# Recovery of the silicon surface concentration in an inert anneal after oxidation

## Problem

Uniformly doped silicon has been oxidized. The moving interface has left a dip or a pile-up of dopant in the silicon next to the oxide. The wafer is then annealed in an inert gas, during which the interface neither moves nor exchanges dopant.

1. Express the missing silicon dose $M$ by a dopant balance over the oxidation.
2. Derive the surface concentration $C_s(t)$ during the anneal.
3. Show that at long times
$$C_s(t)\simeq C_b-\frac{M}{\sqrt{\pi Dt}},$$
and bound the error.
4. Evaluate the result for a model phosphorus pile-up after steam oxidation, annealed in nitrogen at 1100 °C.

## Premises and conventions

- The problem is one-dimensional. Silicon occupies $x\ge 0$, the oxide lies at $x<0$, and $t=0$ is the start of the inert anneal.
- The dopant concentration $C(x,t)$ obeys Fick's laws with a constant diffusivity $D$ and no drift term.
- The silicon is treated as infinitely deep, with background concentration $C_b$ far from the interface.
- The interface stays at $x=0$, and the dopant flux through it is zero for $t>0$.
- The initial deviation $u_0(x)=C(x,0)-C_b$ is continuous and bounded, and $\int_0^\infty(1+x^2)\,|u_0|\,dx$ is finite.

The missing dose, in atoms per unit area, is defined as
$$M=\int_0^\infty\left[C_b-C(x,0)\right]dx=-\int_0^\infty u_0(x)\,dx .$$
A dip that lowers the total silicon dose has $M>0$. A pile-up that raises it has $M<0$.

## Part 1: The missing dose from the oxidation

Let the oxidation start on bare silicon of uniform concentration $C_b$, consume a silicon thickness $s$, and lose no dopant to the ambient. In the coordinate defined above, the original silicon surface was at $x=-s$ if positions are measured relative to the remaining silicon.

Take a depth $X$ so large that the flux through it during oxidation vanishes. The dopant initially between $-s$ and $X$ is afterwards either in the oxide, as a dose $Q_{ox}$, or in the remaining silicon:
$$C_b\,(s+X)=Q_{ox}+\int_0^X C(x,0)\,dx .$$
Subtracting the integral and $C_b s$ from both sides, and letting $X\to\infty$, gives
$$M=Q_{ox}-C_b\,s .$$
The missing dose is therefore positive if the oxide holds more dopant than the consumed silicon contained, and negative if it holds less. The second case is a net rejection of dopant into the silicon.

## Part 2: The surface concentration during the anneal

### The boundary-value problem

Set $u(x,t)=C(x,t)-C_b$. Since $C_b$ is constant, Fick's second law and the zero-flux condition become
$$\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial x^2},\qquad
\left.\frac{\partial u}{\partial x}\right|_{x=0}=0,\qquad u(x,0)=u_0(x).$$

### The kernel

Consider the Gaussian
$$g(x,t)=\frac{1}{\sqrt{4\pi Dt}}\,e^{-x^2/(4Dt)} .$$
Its derivatives are
$$\frac{\partial g}{\partial t}=\left(\frac{x^2}{4Dt^2}-\frac{1}{2t}\right)g,\qquad
\frac{\partial^2 g}{\partial x^2}=\left(\frac{x^2}{4D^2t^2}-\frac{1}{2Dt}\right)g .$$
Multiplying the second by $D$ gives the first, so $g$ satisfies the diffusion equation. The Gaussian integral shows that its area over the whole line is 1.

### Reflection at the interface

Extend $u_0$ to negative $x$ as an even function, $\tilde u_0(-x)=\tilde u_0(x)$, and spread it with $g$. Folding the contribution of negative source positions onto positive ones gives
$$u(x,t)=\int_0^\infty u_0(x')\left[g(x-x',t)+g(x+x',t)\right]dx' .$$
This meets each condition:

- **Diffusion equation.** Both terms in the bracket satisfy it, and the equation is linear.
- **Zero flux.** Because $g$ is even in its first argument, replacing $x$ by $-x$ exchanges the two terms. The bracket is even in $x$, so its $x$-derivative vanishes at $x=0$.
- **Initial condition.** With the substitution $x'=x-2\sqrt{Dt}\,y$ in the integral over the whole line,
$$u(x,t)=\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}\tilde u_0\!\left(x-2\sqrt{Dt}\,y\right)e^{-y^2}dy .$$
As $t\to0$, the integrand tends to $\tilde u_0(x)e^{-y^2}$ and remains bounded by a constant times $e^{-y^2}$. Dominated convergence then gives $u\to u_0(x)$ for $x\ge0$.

Bounded solutions of the diffusion equation on the whole line with continuous initial data are unique. Even reflection turns a bounded half-line solution with zero surface flux into such a solution, so the expression is the required one.

### Conservation of the missing dose

Integrate the bracket over the silicon. The substitution $x\to-x$ in its second term turns the two half-line integrals into one integral over the whole line:
$$\int_0^\infty\left[g(x-x',t)+g(x+x',t)\right]dx=\int_{-\infty}^{\infty}g(x-x',t)\,dx=1 .$$
Since $u_0$ is absolutely integrable, the order of integration may be exchanged, and
$$\int_0^\infty u(x,t)\,dx=\int_0^\infty u_0(x')\,dx'=-M .$$
The anneal redistributes the missing or excess dose without changing it.

### The surface value

At $x=0$ the two Gaussians coincide. Their common prefactor is $2/\sqrt{4\pi Dt}=1/\sqrt{\pi Dt}$, hence
$$C_s(t)=C_b+\frac{1}{\sqrt{\pi Dt}}\int_0^\infty u_0(x)\,e^{-x^2/(4Dt)}\,dx .$$
This holds for every $t>0$ under the stated premises.

## Part 3: The long-time result and its error

### Separation of the leading term

Write the exponential as $1-\left(1-e^{-x^2/(4Dt)}\right)$. The first part integrates to $-M$, so
$$C_s(t)=C_b-\frac{M}{\sqrt{\pi Dt}}-E(t),$$
$$E(t)=\frac{1}{\sqrt{\pi Dt}}\int_0^\infty u_0(x)\left(1-e^{-x^2/(4Dt)}\right)dx .$$

### Bound on the remainder

For $z\ge0$,
$$0\le 1-e^{-z}=\int_0^z e^{-w}\,dw\le z,$$
because $0<e^{-w}\le1$ on the interval. With $z=x^2/(4Dt)$ this gives
$$|E(t)|\le\frac{1}{\sqrt{\pi Dt}}\;\frac{1}{4Dt}\int_0^\infty x^2\,|u_0(x)|\,dx .$$
For $M\ne0$, define a length $\ell$ by
$$\ell^2=\frac{1}{|M|}\int_0^\infty x^2\,|u_0(x)|\,dx .$$
Dividing the bound by the magnitude of the leading term yields
$$\frac{|E(t)|}{|M|/\sqrt{\pi Dt}}\le\frac{\ell^2}{4Dt}.$$
The right side tends to zero as $t\to\infty$. Therefore
$$\boxed{\,C_s(t)=C_b-\frac{M}{\sqrt{\pi Dt}}\left[1+O\!\left(\frac{\ell^2}{Dt}\right)\right],\qquad \sqrt{Dt}\gg\ell\,}$$

If $u_0$ has one sign throughout, $\ell$ is the root-mean-square depth of the initial dip or pile-up. The condition then says that the diffusion length must far exceed that depth.

### Consequences

**Direction of the error.** For a pile-up with $u_0\ge0$, the integrand of $E$ is nonnegative, so $E\ge0$. The surface excess is then enclosed by
$$\frac{|M|}{\sqrt{\pi Dt}}\left(1-\frac{\ell^2}{4Dt}\right)\le C_s(t)-C_b\le\frac{|M|}{\sqrt{\pi Dt}} .$$

**Time for recovery.** Setting the upper limit equal to a tolerated excess $\delta$ and solving for time gives
$$t_\delta=\frac{M^2}{\pi D\,\delta^2}.$$
The upper limit decreases with time, so the surface excess of such a pile-up is no larger than $\delta$ for all $t\ge t_\delta$. Halving the tolerance makes this time four times as long.

## Part 4: Phosphorus pile-up in nitrogen

### Closed form for an exponential pile-up

As a model of the initial profile, assume $u_0(x)=A\,e^{-x/L}$ with $A>0$ and $L>0$. Direct integration gives
$$M=-A\int_0^\infty e^{-x/L}\,dx=-AL,$$
$$\ell^2=\frac{1}{AL}\int_0^\infty x^2A\,e^{-x/L}\,dx=\frac{2AL^3}{AL}=2L^2 .$$

Let $\theta=\sqrt{Dt}/L$. The exponent in the surface integral is completed to a square:
$$\frac{x^2}{4Dt}+\frac{x}{L}=\left(\frac{x}{2\sqrt{Dt}}+\theta\right)^2-\theta^2 .$$
Now substitute $y=x/(2\sqrt{Dt})+\theta$, for which $dx=2\sqrt{Dt}\,dy$ and the lower limit is $\theta$:
$$C_s-C_b=\frac{A}{\sqrt{\pi Dt}}\;2\sqrt{Dt}\;e^{\theta^2}\int_\theta^\infty e^{-y^2}dy
=A\,e^{\theta^2}\operatorname{erfc}\theta .$$
The last step uses $\operatorname{erfc}\theta=(2/\sqrt\pi)\int_\theta^\infty e^{-y^2}dy$. The leading-order excess for the same profile is $AL/\sqrt{\pi Dt}=A/(\theta\sqrt\pi)$, and its relative error bound is $\ell^2/(4Dt)=1/(2\theta^2)$.

### Data

The following values define the exercise:

| Quantity | Value |
|---|---|
| Background concentration $C_b$ | 10¹⁶ cm$^{-3}$ |
| Silicon consumed by steam oxidation, $s$ | 300 nm |
| Phosphorus dose in the oxide, $Q_{ox}$ | 1.5 × 10¹¹ cm$^{-2}$ |
| Initial surface excess $A$ | 1.5 × 10¹⁶ cm$^{-3}$ |
| Nitrogen anneal time $t$ | 14400 s |
| Assumed model diffusivity $D$ at 1100 °C | 1.5 × 10⁻¹³ cm$^2$ s$^{-1}$ |

### Evaluation

**Dose and initial depth.** The balance from Part 1 gives
$M=Q_{ox}-C_bs=$ −1.50 × 10¹¹ cm$^{-2}$.
The negative sign identifies a pile-up. Its decay length is $L=-M/A=$ 100 nm, and the initial surface concentration is $C_b+A=$ 2.50 × 10¹⁶ cm$^{-3}$.

**Long-time condition.** The diffusion length is $\sqrt{Dt}=$ 465 nm, so $\theta=$ 4.65. The relative error of the leading term is at most $1/(2\theta^2)=$ 0.0231.

**Surface concentration.** The leading-order excess is
$-M/\sqrt{\pi Dt}=$ 1.82 × 10¹⁵ cm$^{-3}$,
which gives

$C_s\simeq$ **1.182 × 10¹⁶ cm$^{-3}$**.

**Check against the closed form.** The expression $A e^{\theta^2}\operatorname{erfc}\theta$ gives an excess of 1.78 × 10¹⁵ cm$^{-3}$ and hence $C_s=$ 1.178 × 10¹⁶ cm$^{-3}$. The leading term overstates the excess, and the difference is a fraction 0.0217 of the leading term, within the bound.

**Time to a chosen tolerance.** For a tolerated excess $\delta=$ 10¹⁵ cm$^{-3}$, the recovery formula gives $t_\delta=$ 4.77 × 10⁴ s. From this time onward the model's surface excess is below $\delta$.

The plot below shows the closed-form surface excess and its leading term against anneal time, with $D=$ 1.5 × 10⁻¹³ cm$^2$ s$^{-1}$, $A=$ 1.5 × 10¹⁶ cm$^{-3}$ and $L=$ 100 nm held fixed. At short times the leading term rises far above the closed form, which stays below $A$; at long times the two curves approach each other. The leading term meets the tolerance $\delta$ at $t_\delta$, where the closed form is already slightly below it.

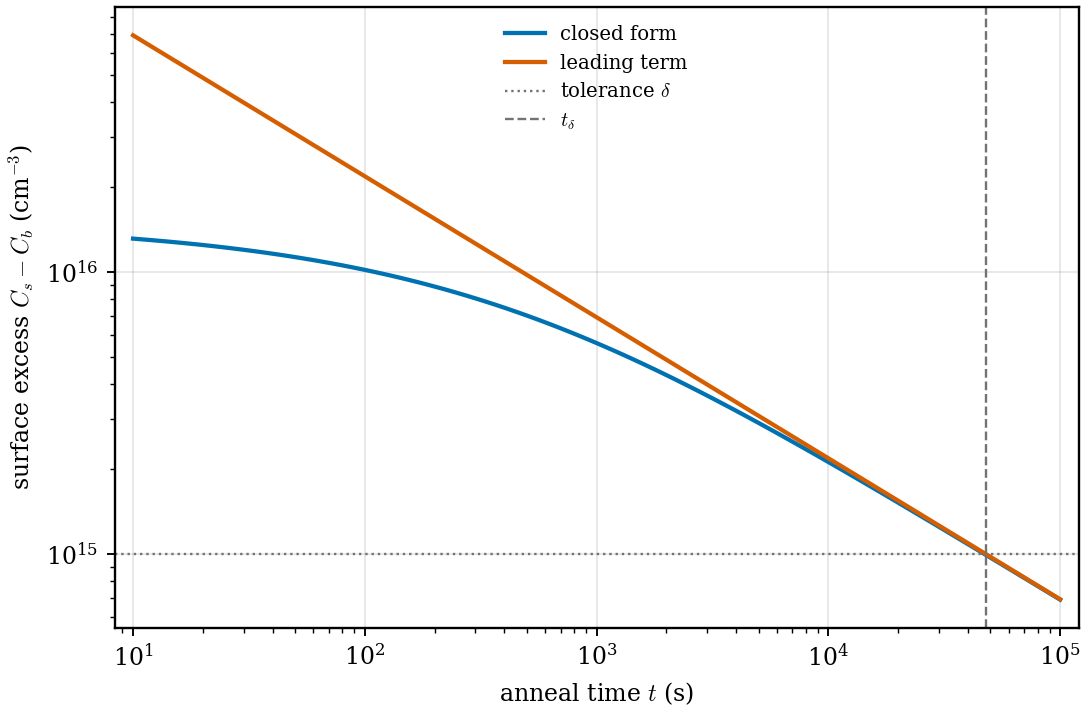

These numbers describe the model with its assumed diffusivity, exponential initial profile and impermeable interface.